NUMBER STATISTICS OF A PHOTON CONDENSATE COUPLED TO A FINITE RESERVOIR

A cavity mode that exchanges quanta with M two-level emitters at temperature T, at fixed total excitation, has a photon-number variance smaller than the effective reservoir size

  M_eff = M/[2 + 2 cosh(ħΔ/kT)],

where Δ is the detuning of the mode from the zero-phonon line of the emitters. For large M, the zero-delay correlation g₂(0) falls from the grand-canonical value 2 to the value 1 as the square of the mean photon number passes M_eff. Both statements follow from the five premises below.

1. PREMISES AND CONVENTIONS

(P1) The condensate is a single bosonic mode of angular frequency ω. It holds n photons with energy nħω, counted from the empty mode. The model contains no other mode.

(P2) There are M identical, distinguishable emitters that do not interact with one another. Each has a ground and an excited electronic level. Both levels carry the same set of vibrational sublevels, with energies ε counted from the lowest one. The gap between the two lowest sublevels is ħω₀, and ω₀ is the frequency of the zero-phonon line.

(P3) Absorption turns one photon into one excited emitter, and emission does the reverse. Nothing else creates or removes excitations. With m excited emitters, the total excitation

  X = n + m

is therefore a fixed integer. We take 0 < X < M, so that n runs from 0 to X.

(P4) The coupling between mode and emitters is taken in the weak-coupling limit. It connects all states of the same X, and the energy of a state is the sum of the uncoupled energies.

(P5) The mode and the emitters together are in equilibrium with a heat bath at temperature T. The bath exchanges energy with them and leaves X unchanged, so each state of the given X has a probability proportional to exp(−E/kT), where E is its energy and k is Boltzmann's constant.

The detuning and its dimensionless form are

  Δ = ω − ω₀,    δ = ħΔ/kT.

A negative detuning places the mode below the zero-phonon line. The probability of n photons is P(n), angle brackets denote averages over it, and Var(n) = ⟨n²⟩ − ⟨n⟩². The binomial coefficient is written C(M, m) = M!/[m!(M − m)!].

With the annihilation and creation operators a and a† of the mode, the zero-delay correlation is defined as g₂(0) = ⟨a†a†aa⟩/⟨a†a⟩². The commutator [a, a†] = 1 gives a†a†aa = n(n − 1), where n = a†a. Hence

  g₂(0) = ⟨n(n − 1)⟩/⟨n⟩² = 1 + [Var(n) − ⟨n⟩]/⟨n⟩².    (1)

2. THE PHOTON NUMBER DISTRIBUTION

By (P3), a state with n photons has X − n excited emitters. By (P1), (P2) and (P4), its energy is

  E = nħω + (X − n)ħω₀ + Σᵢ εᵢ = Xħω₀ + nħΔ + Σᵢ εᵢ,

where εᵢ is the vibrational energy of emitter i. Moving one excitation from the emitters into the mode, at unchanged vibrational energy, thus changes the energy by ħΔ.

To obtain P(n) we add the Boltzmann factors of all states with n photons. The excited emitters can be chosen in C(M, X − n) ways. For each choice, the sum over sublevels gives one factor z_v = Σ exp(−ε/kT) per emitter, and by (P2) this factor is the same in both electronic levels. The total weight is

  C(M, X − n) · z_v^M · exp(−Xħω₀/kT) · exp(−nδ).

The two middle factors do not depend on n and cancel on normalisation. This leaves

  P(n) = C(M, X − n) exp(−nδ)/Z,    n = 0, 1, …, X,    (2)

where Z is the sum of the numerators over n.

The definition of the binomial coefficient gives C(M, m − 1)/C(M, m) = m/(M − m + 1). Setting m = X − n, we find for neighbouring photon numbers

  P(n + 1)/P(n) = exp(−ħΔ/kT) · (X − n)/(M − X + n + 1).    (3)

The exponential is the Boltzmann factor for the energy of the transfer. The fraction is the factor by which the transfer changes the number of arrangements of the emitters. Its numerator falls with n and its denominator rises, so each photon added to the mode lowers the ratio for the next one.

3. THE SAME RATIO FROM EMISSION AND ABSORPTION RATES

Suppose that, with n photons present, each excited emitter emits into the mode at the rate B_e(n + 1) and each ground-state emitter absorbs at the rate B_a·n. The constants B_e and B_a are thermal averages over the vibrational sublevels. The factor n + 1 contains stimulated and spontaneous emission.

The state with n photons has X − n excited emitters. The state with n + 1 photons has M − X + n + 1 emitters in the ground level. The net probability current from n to n + 1 is therefore

  J(n) = (n + 1)[B_e(X − n)P(n) − B_a(M − X + n + 1)P(n + 1)].

The probabilities obey dP(n)/dt = J(n − 1) − J(n), with J(−1) = 0 because there is no state below n = 0. In a stationary state this forces J(0) = 0, then J(1) = 0, and so on up the ladder. Hence

  P(n + 1)/P(n) = (B_e/B_a) · (X − n)/(M − X + n + 1).

Comparison with (3) shows that these rates lead to the equilibrium of (P5) when

  B_e/B_a = exp(−ħΔ/kT).

This is the Kennard–Stepanov relation for the emitters of (P2). The Bose factor n + 1 is common to the upward and the downward rate and has cancelled, so the dependence of (3) on n comes from the changing populations of the two emitter levels.

4. THE EFFECTIVE RESERVOIR SIZE

Define two positive numbers with sum 1,

  p = exp(δ)/[1 + exp(δ)],    q = 1 − p = 1/[1 + exp(δ)],    (4)

so that exp(−δ) = q/p. In terms of m = X − n, the numerator of (2) is

  exp(−Xδ) C(M, m) (p/q)^m = exp(−Xδ) q^(−M) b(m),

where

  b(m) = C(M, m) p^m q^(M − m)

is the binomial distribution of M trials with success probability p. The factors in front of b(m) do not depend on m, so

  P(n) = b(X − n)/[b(0) + b(1) + … + b(X)].    (5)

The number of excited emitters thus follows a binomial distribution cut off at m = X. The cutoff expresses the fact that the photon number cannot be negative.

Without the cutoff, b(m) has mean Mp and variance Mpq. From (4),

  pq = exp(δ)/[1 + exp(δ)]² = 1/[exp(−δ) + 2 + exp(δ)] = 1/(2 + 2 cosh δ).

We call this variance the effective reservoir size and write σ for its square root:

  M_eff = σ² = Mpq = M/[2 + 2 cosh(ħΔ/kT)].    (6)

M_eff is even in the detuning. It takes its largest value, M/4, at Δ = 0, and it decreases as |Δ| grows.

The mean of b(m) defines a second quantity, the excess excitation

  n₀ = X − Mp,    (7)

which can have either sign and need not be an integer. Because p + q = 1, it can also be written n₀ = qX − p(M − X).

The excess excitation locates the peak of P(n). By (3), the inequality P(n + 1) ≥ P(n) is equivalent to q(X − n) ≥ p(M − X + n + 1), that is, to n ≤ n₀ − p. For n₀ < p the most probable photon number is therefore zero. For n₀ > p the peak lies at a nonzero photon number that differs from n₀ by less than 1.

5. MEAN AND VARIANCE FOR ANY NUMBER OF EMITTERS

With exp(−δ) = q/p, equation (3) becomes

  q(X − n)P(n) = p(M − X + n + 1)P(n + 1).    (8)

If we set P(X + 1) = 0, this holds for every n from 0 to X, since both sides vanish at n = X.

The mean. Sum (8) over n. The left side gives q(X − ⟨n⟩). On the right, put j = n + 1. The sum of p(M − X + j)P(j) then starts at j = 1, so it is the full average minus the term with j = 0:

  q(X − ⟨n⟩) = p(M − X + ⟨n⟩) − p(M − X)P(0).

Collecting the terms in ⟨n⟩, and using p + q = 1 and n₀ = qX − p(M − X), gives

  ⟨n⟩ = n₀ + D,    D = p(M − X)P(0).    (9)

D is positive because X < M and P(0) > 0. It is the amount by which the cutoff in (5) raises the mean photon number above n₀.

The variance. Multiply (8) by n + 1 and sum again. On the right the summand is now p·j(M − X + j)P(j), which vanishes at j = 0, so no term is missing:

  q⟨(X − n)(n + 1)⟩ = p⟨n(M − X + n)⟩.

Written out, this is

  q[X⟨n⟩ + X − ⟨n²⟩ − ⟨n⟩] = p[(M − X)⟨n⟩ + ⟨n²⟩].

The terms in ⟨n²⟩ combine with coefficient p + q = 1, and the terms X⟨n⟩ and (M − X)⟨n⟩ combine into n₀⟨n⟩:

  ⟨n²⟩ = n₀⟨n⟩ + q(X − ⟨n⟩).

Now subtract ⟨n⟩². By (9), n₀⟨n⟩ − ⟨n⟩² = −D⟨n⟩. By (7) and (9), X − ⟨n⟩ = Mp − D, so q(X − ⟨n⟩) = M_eff − qD. The result is

  Var(n) = M_eff − (⟨n⟩ + q)D.    (10)

The probability of the empty mode. Equations (9) and (10) contain one unknown, P(0). Multiplying the ratios (3) for the photon numbers from 0 to n − 1 gives

  P(n)/P(0) = exp(−nδ) · [X!/(X − n)!] · [(M − X)!/(M − X + n)!].

Euler's beta integral gives

  (M − X) ∫₀¹ tⁿ (1 − t)^(M − X − 1) dt = n! (M − X)!/(M − X + n)!.

So P(n)/P(0) is this expression multiplied by C(X, n) exp(−nδ). On summing over n, the probabilities add up to 1 and the binomial theorem applies under the integral:

  1/P(0) = (M − X) ∫₀¹ (1 − t)^(M − X − 1) [1 + t exp(−δ)]^X dt.    (11)

Equations (11), (9), (10) and (1), used in that order, give g₂(0) for any M and any X allowed by (P3).

A bound. The product (⟨n⟩ + q)D in (10) is positive, so

  Var(n) < M_eff.    (12)

Inserting 0 ≤ Var(n) < M_eff into (1) gives

  1 − 1/⟨n⟩ ≤ g₂(0) < 1 − 1/⟨n⟩ + M_eff/⟨n⟩².    (13)

Both ends of this interval tend to 1 when ⟨n⟩ and ⟨n⟩²/M_eff both grow without bound. In that limit g₂(0) tends to 1, and the relative fluctuation √Var(n)/⟨n⟩, which is less than σ/⟨n⟩, tends to zero.

6. THE GRAND-CANONICAL LIMIT

Let M grow without bound at fixed δ and fixed excitation per emitter f = X/M, with 0 < f < p. For each fixed n, the ratio (3) tends to a value independent of n,

  r = exp(−δ) f/(1 − f) = qf/[p(1 − f)].

The condition f < p makes r < 1. At finite M the fraction in (3) is smaller than X/(M − X), so P(n)/P(0) ≤ rⁿ. This summable bound allows the limit to be taken term by term in the normalisation and in the moments, by the dominated convergence theorem. The limiting distribution is geometric:

  P(n) = (1 − r)rⁿ.    (14)

Define the chemical potential of the emitters by

  μ = ħω₀ + kT ln[f/(1 − f)].    (15)

Then r = exp[−(ħω − μ)/kT], and (14) is the grand-canonical distribution of one bosonic mode at temperature T and chemical potential μ.

Differentiating the geometric series Σ rⁿ = 1/(1 − r) once and twice with respect to r gives ⟨n⟩ = r/(1 − r) and ⟨n(n − 1)⟩ = 2r²/(1 − r)². Therefore

  ⟨n⟩ = 1/{exp[(ħω − μ)/kT] − 1},    Var(n) = ⟨n⟩(⟨n⟩ + 1),    g₂(0) = 2.    (16)

As f approaches p from below, μ approaches ħω and ⟨n⟩ diverges. The relative fluctuation √(1 + 1/⟨n⟩) then tends to 1: a grand-canonical condensate fluctuates by as much as its mean.

At finite M, the variance in (16) contradicts the bound (12) once ⟨n⟩(⟨n⟩ + 1) reaches M_eff. Grand-canonical statistics thus cannot extend to ⟨n⟩² ≥ M_eff.

The same scale follows from the chemical potential. By (15), dμ/df = kT/[f(1 − f)]. Moving ⟨n⟩ excitations into the mode lowers the excited fraction by ⟨n⟩/M. At f = p this lowers μ, to first order, by kT⟨n⟩/M_eff. By (16), the gap ħω − μ equals kT ln(1 + 1/⟨n⟩), which is kT/⟨n⟩ to first order in 1/⟨n⟩. The shift equals the gap when ⟨n⟩² = M_eff.

7. THE CROSSOVER FOR LARGE M

To resolve photon numbers of the order of σ = √M_eff, introduce the scaled variables

  y = n/σ,    s = n₀/σ.

Let M grow without bound at fixed δ, with X chosen so that s tends to a finite value. Then σ grows without bound as well.

Substitute X = Mp + n₀ and M − X = Mq − n₀ in (3), and divide numerator and denominator by Mpq = σ²:

  P(n + 1)/P(n) = [1 − q(n − n₀)/σ²]/[1 + p(n − n₀ + 1)/σ²].    (17)

On any bounded range of y, n − n₀ is at most of order σ, so both brackets differ from 1 by terms of order 1/σ. The expansion ln(1 + x) = x + O(x²), together with p + q = 1, gives

  ln[P(n + 1)/P(n)] = −(n − n₀)/σ² + O(1/σ²).

Add these logarithms for the photon numbers from 0 to n − 1. The number of terms is at most of order σ, so the remainders add up to O(1/σ):

  ln[P(n)/P(0)] = n·n₀/σ² − n(n − 1)/(2σ²) + O(1/σ)
                = sy − y²/2 + O(1/σ).    (18)

The tail at large y is controlled by (17) too. For n ≥ n₀ + σ, the numerator of (17) is at most 1 − q/σ and the denominator exceeds 1, so the ratio is below exp(−q/σ). Beyond the larger of 0 and s + 1, the weights P(n)/P(0) are thus bounded by a constant times exp(−qy), with a constant that does not grow with M. By dominated convergence, the sums over n that define the moments turn into integrals over y.

The limiting distribution of y is proportional to exp(sy − y²/2) for y ≥ 0. It is a Gaussian of unit width centred at s and cut off at y = 0. Its moments are ratios of the integrals

  Iⱼ(s) = ∫₀^∞ yʲ exp(sy − y²/2) dy.

Completing the square, sy − y²/2 = s²/2 − (y − s)²/2, gives

  I₀(s) = √(π/2) exp(s²/2) erfc(−s/√2),    (19)

where erfc is the complementary error function. The derivative of exp(sy − y²/2) with respect to y is (s − y) times the function itself. Integrating this derivative from 0 to ∞ gives sI₀ − I₁ = −1. Multiplying it by y and integrating by parts gives sI₁ − I₂ = −I₀. Hence

  I₁ = sI₀ + 1,    I₂ = sI₁ + I₀.

Write u(s) = I₁/I₀ for the mean of y. The mean of y² is then I₂/I₀ = 1 + s·u. In g₂(0) = ⟨n²⟩/⟨n⟩² − 1/⟨n⟩, the last term is of order 1/σ and vanishes in the limit. We obtain

  ⟨n⟩/√M_eff → u(s) = s + 1/I₀(s),    (20)

  g₂(0) → G(s) = [1 + s·u(s)]/u(s)².    (21)

Differentiation under the integral gives dIⱼ/ds = Iⱼ₊₁, so du/ds = I₂/I₀ − u². This is the variance of y and is positive. Each value of u therefore belongs to a single s, and G is a function of u² = ⟨n⟩²/M_eff. In this limit the number of emitters, the total excitation, the detuning and the temperature affect g₂(0) through that one ratio.

8. THE FALL FROM 2 TO 1

Small condensate. Let s be large and negative. In Iⱼ, replace exp(−y²/2) by 1 − y²/2; the error lies between 0 and y⁴/8. Integrating term by term against exp(−|s|y) gives

  Iⱼ = (j!/|s|^(j + 1)) · [1 − (j + 1)(j + 2)/(2s²) + O(1/s⁴)].

For j = 0, 1 and 2 the brackets are 1 − 1/s², 1 − 3/s² and 1 − 6/s², up to terms of order 1/s⁴. Therefore

  u = (1/|s|)[1 − 2/s² + O(1/s⁴)],

  G = I₂I₀/I₁² = 2[1 − 1/s² + O(1/s⁴)].

Thus u tends to zero, and eliminating s gives

  G = 2 − 2u² + O(u⁴)    for ⟨n⟩² ≪ M_eff.    (22)

This joins the grand-canonical value in (16), and it gives the leading effect of the finite reservoir as −2⟨n⟩²/M_eff.

Large condensate. Inserting s = u − 1/I₀ from (20) into (21) gives

  G = 1 + 1/u² − 1/(uI₀).

For s ≥ 0, equation (19) shows that I₀ ≥ √(π/2) exp(s²/2). As s grows, u − s therefore tends to zero, and the last term in G vanishes faster than any power of 1/u. Up to that term,

  G = 1 + 1/u²    for ⟨n⟩² ≫ M_eff.    (23)

The variance of y, which is u²(G − 1), tends to 1. The cutoff has moved far into the tail of the Gaussian, and Var(n)/M_eff approaches the limit 1 set by (12).

Monotonic decrease. Rescale to unit mean by setting z = y/u. The normalised density of z on z ≥ 0 is

  ρ(z) = constant × exp(suz − u²z²/2),

and its second moment is G. Take two values s₁ < s₂, so that u₁ < u₂, and let η(z) = ρ₂(z) − ρ₁(z) be the difference of their densities. Both densities have norm 1 and mean 1, so the integrals of η and of zη vanish.

The logarithm of ρ₂/ρ₁ is a quadratic in z with the negative leading coefficient −(u₂² − u₁²)/2. Hence η is not identically zero and changes sign at most twice. It changes sign at least once, because its integral vanishes. If it changed sign just once, at z₁, then (z − z₁)η would have a single sign and a nonzero integral, which contradicts the two vanishing integrals.

So η changes sign at two points z₁ < z₂. Since the quadratic opens downward, η is positive between them and negative outside. The product (z − z₁)(z − z₂)η is then negative except at these two points, and

  G(s₂) − G(s₁) = ∫₀^∞ z²η dz = ∫₀^∞ (z − z₁)(z − z₂)η dz < 0.

The second equality holds because the terms added to z² are linear in z and integrate to zero against η. Together with (22) and (23), this proves that G decreases strictly from 2 to 1 as ⟨n⟩²/M_eff rises from 0 to ∞.

Two points on the curve. At s = 0, where X = Mp, equation (19) gives I₀ = √(π/2). Equations (20) and (21) then give

  ⟨n⟩²/M_eff = 2/π,    G = π/2.

This is the point at which the peak of the limiting distribution leaves y = 0.

At ⟨n⟩² = M_eff we have u = 1, and (21) reduces to G = 1 + s. Solving u(s) = 1 numerically gives s = 0.481 and G = 1.481.

Range of validity. Equations (2), (3) and (9) to (13) hold under (P1) to (P5) for every M and every integer X with 0 < X < M. Equations (14) and (16) require in addition the limit of large M at fixed δ and fixed f < p. Equations (20) to (23) require the limit of large M at fixed δ and finite s.

9. NUMERICAL ILLUSTRATION

Take the model with M = 10⁹ emitters at T = 300 K and a detuning ħΔ = −2.5 kT. The thermal energy is kT = 25.9 meV, so the mode lies 64.6 meV below the zero-phonon line. Equations (4) and (6) give

  p = 0.07586,    Mp = 7.59 × 10⁷,

  M_eff = 7.01 × 10⁷,    √M_eff = 8373.

The effective reservoir size is 7.01 percent of the number of emitters. By (12), the standard deviation of the photon number stays below √M_eff for every allowed X.

The table lists six chosen values of the total excitation. The mean ⟨n⟩ and the correlation g₂(0) are computed at finite M from (11), (9), (10) and (1). The last column is the large-M form (21), evaluated at s = (X − Mp)/√M_eff.

  X | s | ⟨n⟩ | ⟨n⟩²/M_eff | g₂(0) | G(s)
  75800000 | -6.95 | 1159 | 0.0191 | 1.9648 | 1.9648
  75840000 | -2.17 | 2967 | 0.126 | 1.8329 | 1.8330
  75858181 | 0 | 6680 | 0.637 | 1.5707 | 1.5708
  75862200 | 0.48 | 8369 | 0.999 | 1.4811 | 1.4812
  75880000 | 2.61 | 21932 | 6.86 | 1.1406 | 1.1406
  75950000 | 10.97 | 91820 | 120 | 1.0083 | 1.0083

In every row, the last two columns differ by less than 0.001. From the first row to the last, X rises by 0.198 percent, while the mean photon number grows by a factor of 79.2.

In the first row, the standard deviation of the photon number is 98.3 percent of the mean, and the small-condensate form (22) gives 1.962 for the correlation. In the last row, the standard deviation is 9.12 percent of the mean, and the large-condensate form (23) gives 1.0083. Between them, the condition ⟨n⟩² = M_eff is met at a mean of 8373 photons, where g₂(0) = 1.48.

How sharply does the condensate lose its grand-canonical fluctuations as it grows? The plot shows the large-M form G of (20) and (21) against ⟨n⟩²/M_eff on a logarithmic axis, with the six tabulated values of g₂(0) for M = 10⁹ and ħΔ = −2.5 kT as points. The points lie on the curve, which falls smoothly from 2 to 1, is about halfway down at ⟨n⟩² = M_eff, and takes roughly one decade on either side of that condition for most of its fall.

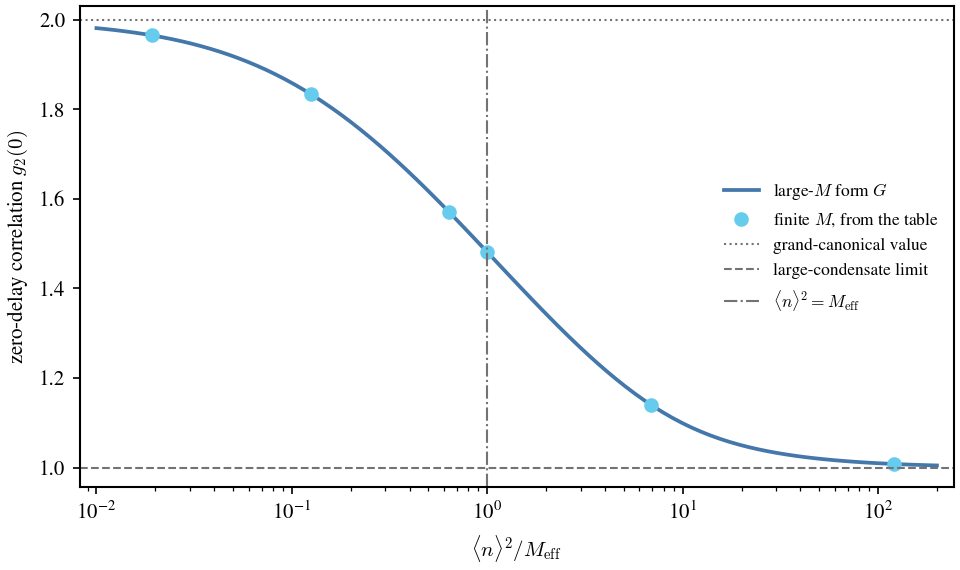

